**Three-quarter shot noise of stress-induced leakage**

**1. Premises and conventions**

- An Al₂O₃ film of thickness d = 6 nm and large area carries I = 10⁻⁶ A through traps created by stress.
- Each trap holds zero or one electron. An empty trap captures from the left contact at rate a. A filled trap emits to the right contact at rate b. There is no back-flow and no hopping between traps.
- Traps are independent, the voltage is fixed, and both rates are constant in time.
- For a trap at distance x from the left contact
 a = ν exp(−λx), b = ν exp[−λ(d − x)].
- λ is the decay constant of the rate, equal on both sides. Assumed model parameters: λ = 5 nm⁻¹ and ν = 10¹³ s⁻¹.
- The traps are so many, and so evenly spread in x, that sums over them become integrals.
- S is the one-sided spectral density of the current in the zero-frequency limit, and q > 0 is the elementary charge. The Fano factor F is defined by S = 2qIF. A Poisson stream of electrons has F = 1.

**2. One trap**

One passage takes a capture time plus an emission time. The two are independent and exponentially distributed:

mean: 1/a + 1/b
variance: 1/a² + 1/b²

The passages form a renewal process. Its count has the long-time rate r = 1/mean and the ratio (variance of count)/(mean count) = variance/mean². Hence

r = ab/(a + b)
F = (a² + b²)/(a + b)² = 1 − 2ab/(a + b)².

For a = b this gives F = 1/2.

The counts at the two contacts differ by at most one electron per trap. This bounded difference drops out of the long-time variance per unit time, so S is the same at either contact.

**3. Position in the film**

Measure position from the middle: u = λ(x − d/2), and put g = ν exp(−λd/2). Then

a = g e⁻ᵘ, b = g eᵘ
r = g/(2 cosh u)
F(u) = 1 − 1/(2 cosh² u).

A trap in the middle has F = 1/2. Far from the middle one step is much slower than the other, and F tends to 1.

Now define an angle φ by sin φ = tanh u. Then cos φ = 1/cosh u and dφ = du/cosh u. With n traps per unit length of x, summed over the area,

dI = q n r dx = [q n g/(2λ)] dφ
F = 1 − ½ cos² φ.

The current is spread evenly over φ. In a thick film φ runs from −π/2 to π/2.

**4. Smallest model: two sites**

Rule: cut the film into slices of equal current, and replace each slice by traps at its current median.

*One slice.* The median is φ = 0, so F = 1/2. One site misses the film value derived in section 5.

*Two slices.* The medians are φ = ±π/4. There cosh u = √2, so u = ±ln(1 + √2). At the left site

a = (√2 + 1)g, b = (√2 − 1)g.

At the right site a and b are exchanged. Both sites have

r = g/(2√2)
F = 1 − 2g²/(2√2 g)² = 1 − 1/4 = 3/4.

Independent traps add their variances, so the pair has F = 3/4 as well.

Numbers for the model film, with g = 3.06 × 10⁶ s⁻¹:

| | left site | right site |
|---|---|---|
| x (nm) | 2.82 | 3.18 |
| a (s⁻¹) | 7.39 × 10⁶ | 1.27 × 10⁶ |
| b (s⁻¹) | 1.27 × 10⁶ | 7.39 × 10⁶ |
| current per trap (A) | 1.73 × 10⁻¹³ | 1.73 × 10⁻¹³ |
| F | 0.750 | 0.750 |

To carry I, the model needs I/(2qr) = 2.89 × 10⁶ such pairs. Their number cancels from F.

**5. General statement: the thick film**

Variances add, so each trap's F is weighted by its current. The weight is uniform in φ, and the mean of cos² φ over (−π/2, π/2) is 1/2:

F = 1 − ½ · ½ = 3/4.

The two-site model agrees exactly, and the reason is a pairing. For φ between 0 and π/2,

F(φ) + F(π/2 − φ) = 2 − ½(cos² φ + sin² φ) = 3/2.

Equal current elements at φ and π/2 − φ therefore average to 3/4. The two partners coincide at φ = π/4, which is the right site of the model. The left half follows by reflection.

The weight matters. Averaging F over the number of traps instead gives 1 − tanh(U)/(2U) with U = λd/2. For the model film this is 0.967, which is not the noise of the total current.

**6. Finite thickness**

For finite d the angle runs from −Φ to Φ, with sin Φ = tanh(λd/2). Averaging cos² φ over this range gives

F = 3/4 − sin(2Φ)/(8Φ).

Limits: λd → 0 gives 1/2, and λd → ∞ gives 3/4.

The Fano factor F of the whole film is plotted against its thickness d, with λ held at 5 nm⁻¹. It rises from the thin-film limit 1/2 and levels off at 3/4, having reached 0.721 at d = 1 nm.

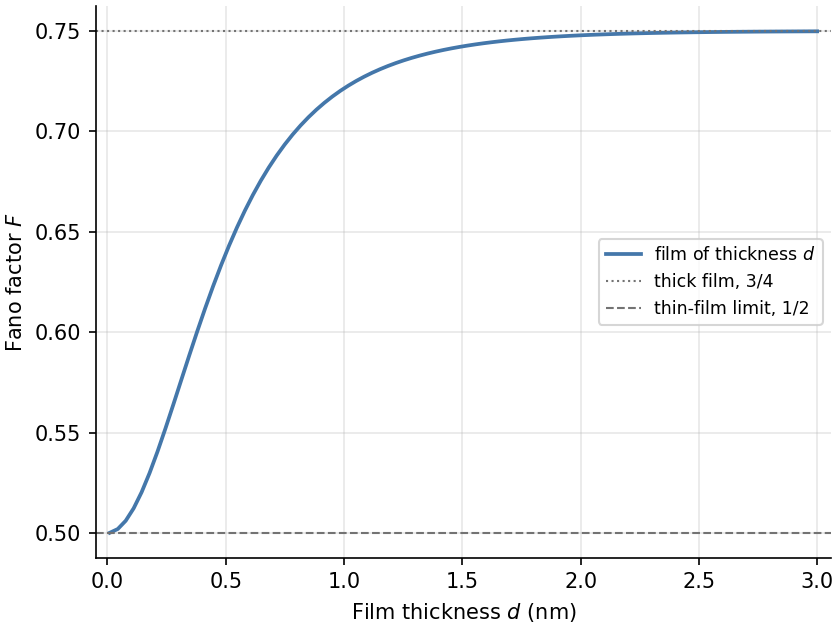

| model | F |
|---|---|
| one site | 1/2 |
| two sites | 3/4 |
| film, λd → ∞ | 3/4 |
| film, d = 6 nm | 3/4 − 9.7 × 10⁻⁸ |
| film, d = 1 nm, same λ | 0.721 |

The 6 nm model film is thick in the sense required: its F differs from 3/4 by less than one part in a million.

**7. Noise of the given current**

S = 2qI · 3/4 = (3/2)qI = 2.40 × 10⁻²⁵ A²/Hz.

The same current would give 1.60 × 10⁻²⁵ A²/Hz if every trap sat in the middle, and 3.20 × 10⁻²⁵ A²/Hz if it were a Poisson stream.

In a band from 0 to 1000 Hz the rms noise current is √(S × bandwidth) = 1.55 × 10⁻¹¹ A.

*Is this band low enough?* The filling probability p of a trap obeys

dp/dt = a(1 − p) − bp,

so it relaxes at rate a + b = 2g cosh u ≥ 2g. The zero-frequency value applies when 2πf ≪ 2g. At the upper band edge 2πf/(2g) = 0.0010, so the condition is met in the model.

**8. Summary**

Under the premises of section 1, a thick film has S = 2qIF with F = 3/4. The value contains neither λ, ν nor the trap density. A trap with a = b has F = 1/2. The film lies higher because part of its current passes through traps with unequal rates. Two sites at the current medians of the two halves reproduce 3/4 exactly.